\section{Response of the wafer boundary condition to changes in pattern and gas}
\label{app:wafer}

Chlorine atoms diffuse through a reactor to a polysilicon wafer that carries a resist mask. How do the net Cl loss to the wafer and the Cl uptake of its open areas and trenches respond when one quantity is doubled: the open area, the loss probability on the resist, the trench depth, the loss probability on polysilicon, or the pressure? The answer follows from a boundary condition that condenses the pattern into one effective sticking probability.

\subsection{The boundary condition}

The wafer consists of flat resist, flat polysilicon pads and the mouths of long trenches, with area fractions $f_r$, $f_p$ and $f_t$ that sum to 1. A Cl atom is lost with probability $s_r$ on the flat resist and with probability $s_p$ on a pad or a trench floor. These probabilities count every process that removes a free atom and are taken to be independent of the flux. Surviving atoms are re-emitted by the cosine law at the gas temperature $T$. An atom that enters a trench is lost there with the absorption probability $A$.

The state is steady and the topography is held fixed. The atoms, of mass $m$, are dilute in a carrier gas at rest. Their diffusivity $D$ and mean thermal speed $v=(8k_BT/\pi m)^{1/2}$ define the mean free path $\lambda=3D/v$. The trench depth and the repeat length $\ell$ of the pattern are taken to be much smaller than $\lambda$, so that flight within the features is free of collisions and all three regions receive the same incident flux $\Gamma_+$. With $\Gamma_-$ the returning flux averaged over the pattern, the net loss per unit wafer area is
\begin{equation}
\Gamma=\Gamma_+-\Gamma_-=s_{\mathrm{eff}}\Gamma_+,\qquad
s_{\mathrm{eff}}=f_rs_r+f_ps_p+f_tA .
\label{eq:seff}
\end{equation}

A diffusion model supplies a density, so a closure is needed to relate $\Gamma_+$ to the near-wall density $n$. We take the arriving and the returning atoms each to form one half of a Maxwellian at temperature $T$, the full Maxwellians having densities $n_+$ and $n_-$. The arriving flux then obeys the cosine law, and integration over the two velocity half-spaces gives
\begin{equation}
\Gamma_\pm=\frac{n_\pm v}{4},\qquad n=\frac{n_++n_-}{2}.
\end{equation}
Hence $\Gamma_++\Gamma_-=nv/2$, or $\Gamma_+=nv/4+\Gamma/2$. Inserting this in Eq.~\eqref{eq:seff} and solving for $\Gamma$ yields
\begin{equation}
\Gamma=k_w n,\qquad
k_w=\frac{v}{4}\,\frac{s_{\mathrm{eff}}}{1-s_{\mathrm{eff}}/2}.
\label{eq:bc}
\end{equation}
We identify $n$ with the boundary value of the diffusion solution, which therefore obeys $D\,\partial n/\partial z=k_wn$ at the wafer, with $z$ pointing into the gas. The denominator arises because absorption thins the returning half of the distribution: a given density then contains a larger share of arriving atoms. For $s_{\mathrm{eff}}=1$ nothing returns and $\Gamma=nv/2$. From here on $s$ stands for $s_{\mathrm{eff}}$.

\subsection{Absorption by a trench}

The trench has width $w$, depth $h$ including the mask, and vertical sidewalls that are assumed to re-emit every atom. Lengths are measured in units of $w$, so that the depth is $a=h/w$. Each sidewall is divided into $N$ strips of height $\Delta=a/N$, numbered $i=0,\dots,N-1$ from the top. The flux is taken to be uniform on each strip and on the floor. With $g_j=(1+j^2\Delta^2)^{1/2}$, the crossed-string rule for cosine emission in a long geometry gives the view factors from strip $i$ to the opposite strip $j$ and to the mouth,
\begin{equation}
F_{ij}=\frac{g_{i-j+1}-2g_{i-j}+g_{i-j-1}}{2\Delta},\qquad
e_i=\frac{\Delta+g_i-g_{i+1}}{2\Delta}.
\end{equation}
The view factor from strip $i$ to the floor is $e_{N-1-i}$, and that from mouth to floor is $g_N-a$. Let unit flux enter the mouth, and follow each atom until it first reaches the floor or escapes. By reciprocity strip $i$ receives the flux $e_i$ directly. The total fluxes $y_i$ on the strips and the probability $K$ of reaching the floor follow from
\begin{equation}
y_i=e_i+\sum_jF_{ij}y_j,\qquad
K=g_N-a+2\Delta\sum_ie_{N-1-i}\,y_i .
\label{eq:K}
\end{equation}
By mirror symmetry an atom leaving the floor escapes with probability $K$ and comes back with probability $1-K$. Summing over repeated visits gives the geometric series $A=Ks_p\sum_{j\ge0}[(1-s_p)(1-K)]^j$, that is
\begin{equation}
\frac{1}{A}=\frac{1}{s_p}+\rho,\qquad \rho=\frac{1}{K}-1 .
\label{eq:A}
\end{equation}
The transport resistance $\rho$ depends on the shape of the trench and not on $s_p$.

\subsection{Coupling to the reactor}

The reactor is represented by a plane gas layer of thickness $L\gg\lambda$ without volume sources or sinks. The density on its far side is held at $n_0$. The profile is linear, so $\Gamma=D(n_0-n)/L$, and Eq.~\eqref{eq:bc} gives
\begin{equation}
\Gamma=\frac{n_0}{L/D+1/k_w},\qquad
\frac{1}{k_w}=\frac{4}{v}\left(\frac{1}{s}-\frac12\right).
\label{eq:series}
\end{equation}
Define $\Gamma_0=n_0v/4$, $B=vL/4D=3L/4\lambda$ and $b=B-1/2$, which is positive for $L\gg\lambda$. Then
\begin{equation}
\Gamma_+=\frac{\Gamma_0}{1+bs},\qquad
\frac{n}{n_0}=\frac{1-s/2}{1+bs}.
\label{eq:incident}
\end{equation}
The three fluxes of interest are the net loss $\Gamma=s\Gamma_+$, the uptake per unit pad area $J_p=s_p\Gamma_+$, and the uptake per unit area of trench floor $J_t=A\Gamma_+$. All are proportional to $n_0$, which drops out of their relative changes.

For a changed parameter $q$, let $E_\Gamma$, $E_p$ and $E_t$ be the derivatives of $\ln\Gamma$, $\ln J_p$ and $\ln J_t$ with respect to $\ln q$. If $q$ is a property of the wafer, differentiation of Eq.~\eqref{eq:incident} gives
\begin{equation}
E_\Gamma=(1-\theta)\sigma,\qquad
E_p=\frac{\partial\ln s_p}{\partial\ln q}-\theta\sigma,\qquad
E_t=\frac{\partial\ln A}{\partial\ln q}-\theta\sigma,
\label{eq:exponents}
\end{equation}
where
\begin{equation}
\sigma=\frac{\partial\ln s}{\partial\ln q},\qquad
\theta=\frac{bs}{1+bs}=1-\frac{\Gamma_+}{\Gamma_0}.
\end{equation}
The depletion $\theta$ lies between 0 and 1. A rise in $s$ thus raises the net loss and lowers the flux that every region receives. We estimate the relative effect of doubling $q$ as $2^E-1$, which holds the exponent $E$ at its baseline value.

\subsection{Baseline}

The numbers refer to a model system with $m=35.45$~amu and otherwise assumed parameters. The gas has $T=400$~K, $D=0.2$~m$^2$/s and $L=3$~cm. The pattern has $\ell=0.02$~mm, $f_r=0.5$, $f_p=0.2$, $f_t=0.3$, $w=50$~nm and $h=200$~nm. The loss probabilities are $s_r=0.05$ and $s_p=0.4$.

These values give $v=489$~m/s, $B=18.3$ and $\lambda=1.23$~mm, so that $\ell\ll\lambda\ll L$. Equation~\eqref{eq:K} with $N=32$ gives $K=0.399$, whence $\rho=1.50$ and $A=0.250$. The wafer presents $s=0.180$ and $k_w=24.2$~m/s to the reactor, with $n/n_0=0.216$ and $\theta=0.762$. The shares of the net loss taken by resist, pads and trenches are $\phi_r=f_rs_r/s=0.139$, $\phi_p=f_ps_p/s=0.445$ and $\phi_t=f_tA/s=0.416$. Since $\theta>1/2$, a small change in $s$ shows more strongly in the incident flux than in the net loss.

\subsection{Predictions by reasoning}

\paragraph{(a) Pad fraction doubled at the expense of resist.}
Because $s_p>s_r$, the exchange raises $s$, with $\sigma=f_p(s_p-s_r)/s=0.389$. The wafer consumes more Cl and depletes the gas above it. Neither $s_p$ nor $A$ changes, so pads and trench floors lose the same fraction of their uptake. The estimates are $+6.6\%$ for $\Gamma$ and $-18.6\%$ for $J_p$ and $J_t$.

\paragraph{(b) Loss probability on the resist doubled.}
Here $\sigma=\phi_r$. The mask competes with the polysilicon for the same atoms, so both uptakes fall although the polysilicon is unchanged. The signs are those of (a), and the effect is smaller because $\sigma$ is smaller: $+2.3\%$ for $\Gamma$ and $-7.1\%$ for both uptakes.

\paragraph{(c) Trench depth doubled.}
An atom bound for the new floor must first reach the old depth and can still be turned back afterwards, so $K$ falls and $\rho$ rises. For the estimate, treat the lower half of the trench as a floor that absorbs with probability $K$. With primes marking values after a change, Eq.~\eqref{eq:A} then gives $1/K'=1/K+\rho$, or $\rho'=2\rho$. Taking $q=\rho$, we have $\partial\ln A/\partial\ln\rho=-\rho A$ and $\sigma=-\phi_t\rho A=-0.156$. The net loss falls and the pads gain from the reduced depletion. The floor has $E_t=-\rho A(1-\theta\phi_t)$, which is negative because $\theta\phi_t<1$. The estimates are $-2.5\%$ for $\Gamma$, $+8.6\%$ for $J_p$ and $-16.3\%$ for $J_t$.

\paragraph{(d) Loss probability on polysilicon doubled.}
Now $\partial\ln A/\partial\ln s_p=A/s_p<1$ and $\sigma=\phi_p+\phi_tA/s_p=0.705$. Since $0<\sigma<1$, both $\Gamma$ and $J_p$ rise, by an estimated $12.3\%$ and $37.8\%$. On the floor the gain in $A$ competes with the added depletion. Equations~\eqref{eq:A} and \eqref{eq:incident} give, with $C=1+bf_rs_r$,
\begin{equation}
\frac{\Gamma_0}{J_t}=\frac{C}{s_p}+bf_p\rho\,s_p+C\rho+b(f_p+f_t).
\end{equation}
The floor uptake therefore has a maximum at $s_p=s_*=(C/bf_p\rho)^{1/2}=0.519$, and a finite step changes its reciprocal by
\begin{equation}
\frac{\Gamma_0}{J_t'}-\frac{\Gamma_0}{J_t}
=bf_p\rho\,(s_p'-s_p)\left(1-\frac{s_*^2}{s_ps_p'}\right).
\label{eq:step}
\end{equation}
The baseline lies below the maximum, with $E_t=+0.087$, so a small increase of $s_p$ raises $J_t$. The doubling crosses the maximum, and the geometric mean $(s_ps_p')^{1/2}=0.566$ exceeds $s_*$. The more reactive polysilicon thus takes up less Cl at the trench floor. For this entry we replace $2^{E_t}-1$ by the estimate of first order in the difference \eqref{eq:step}, namely $-J_t/\Gamma_0$ times that difference, which is $-2.0\%$.

The floor uptake passes through a broad maximum at $s_*=0.519$, while the pad uptake keeps rising with $s_p$ and the net loss rises ever more slowly. The figure shows the three fluxes from Eqs.~\eqref{eq:A} and \eqref{eq:incident} in units of $\Gamma_0$, with the area fractions, $s_r=0.05$, $\rho=1.50$ and $B=18.3$ held at their baseline values. The baseline $s_p=0.4$ and the doubled value $s_p'=0.8$ lie on opposite sides of the maximum, at nearly the same $J_t$.

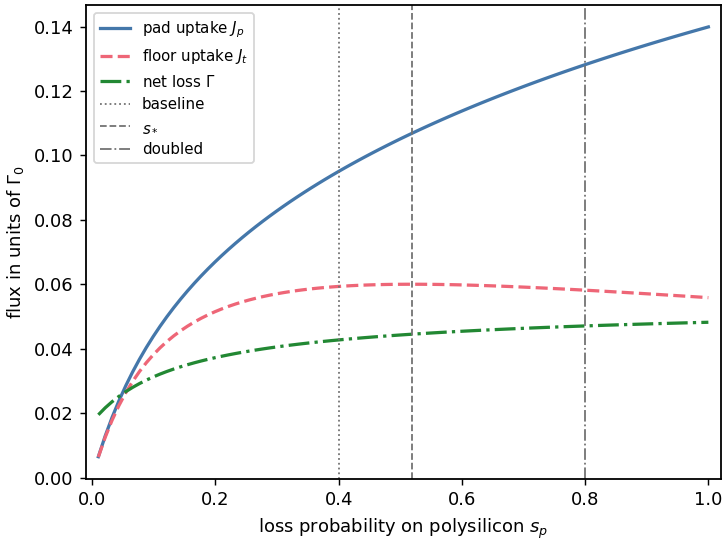

\paragraph{(e) Pressure doubled.}
We assume $D$ to be inversely proportional to the pressure and keep $T$ and $n_0$ fixed. The halved mean free path still satisfies $\lambda\gg\ell$, so $A$, $s$ and $k_w$ are unchanged while $B$ doubles. All three fluxes have the exponent $-Bs/(1+bs)=-(1-n/n_0)=-0.784$. They fall by a common fraction, estimated as $41.9\%$, and by less than one half because the wall term $1/k_w$ in Eq.~\eqref{eq:series} does not grow.

\subsection{Calculated responses}

For the calculation, Eqs.~\eqref{eq:seff}, \eqref{eq:bc}, \eqref{eq:A} and \eqref{eq:incident} are evaluated anew for each change. In case (c), Eq.~\eqref{eq:K} is solved for the deeper trench and gives $K'=0.276$, against $0.278$ with half as many strips. The resistance grows by the factor $1.75$, less than the factor 2 of the estimate. Table~\ref{tab:response} lists the results, and every sign is the predicted one.

\begin{table}[ht]
\centering
\caption{Response of the model system to the doubling of one quantity. The column $s'$ gives the new effective sticking probability. The other columns give relative changes in percent, with the estimates in parentheses.}
\label{tab:response}
\begin{tabular}{lccccc}
\hline
Doubled & $s'$ & $k_w$ & $\Gamma$ & $J_p$ & $J_t$ \\
\hline
(a) $f_p$ & $0.250$ & $+44.5$ & $+7.1$ $(+6.6)$ & $-22.9$ $(-18.6)$ & $-22.9$ $(-18.6)$ \\
(b) $s_r$ & $0.205$ & $+15.5$ & $+3.0$ $(+2.3)$ & $-9.6$ $(-7.1)$ & $-9.6$ $(-7.1)$ \\
(c) $h$ & $0.163$ & $-9.9$ & $-2.3$ $(-2.5)$ & $+7.5$ $(+8.6)$ & $-16.1$ $(-16.3)$ \\
(d) $s_p$ & $0.294$ & $+74.3$ & $+10.2$ $(+12.3)$ & $+34.9$ $(+37.8)$ & $-2.0$ $(-2.0)$ \\
(e) pressure & $0.180$ & $0$ & $-43.9$ $(-41.9)$ & $-43.9$ $(-41.9)$ & $-43.9$ $(-41.9)$ \\
\hline
\end{tabular}
\end{table}

In cases (a) to (d) the net loss responds less than the wall coefficient, because Eq.~\eqref{eq:series} implies $\Gamma'/\Gamma-1=(n'/n_0)(k_w'/k_w-1)$ and $n'<n_0$. In (a) and (b), $s$ is linear in the changed parameter, so the uptakes are multiplied by $1/(1+\theta\sigma)$. The estimate $2^{-\theta\sigma}$ understates their fall, since $2^x<1+x$ for $0<x<1$. In (c), a feature-scale calculation at fixed incident flux would lower $J_t$ by $21.9\%$; the response of the reactor reduces this to $16.1\%$.

The ratio of floor uptake to pad uptake, $J_t/J_p=1/(1+\rho s_p)$, contains neither the area fractions nor $B$. It stays at $0.624$ in (a), (b) and (e), and falls to $0.487$ in (c) and to $0.454$ in (d).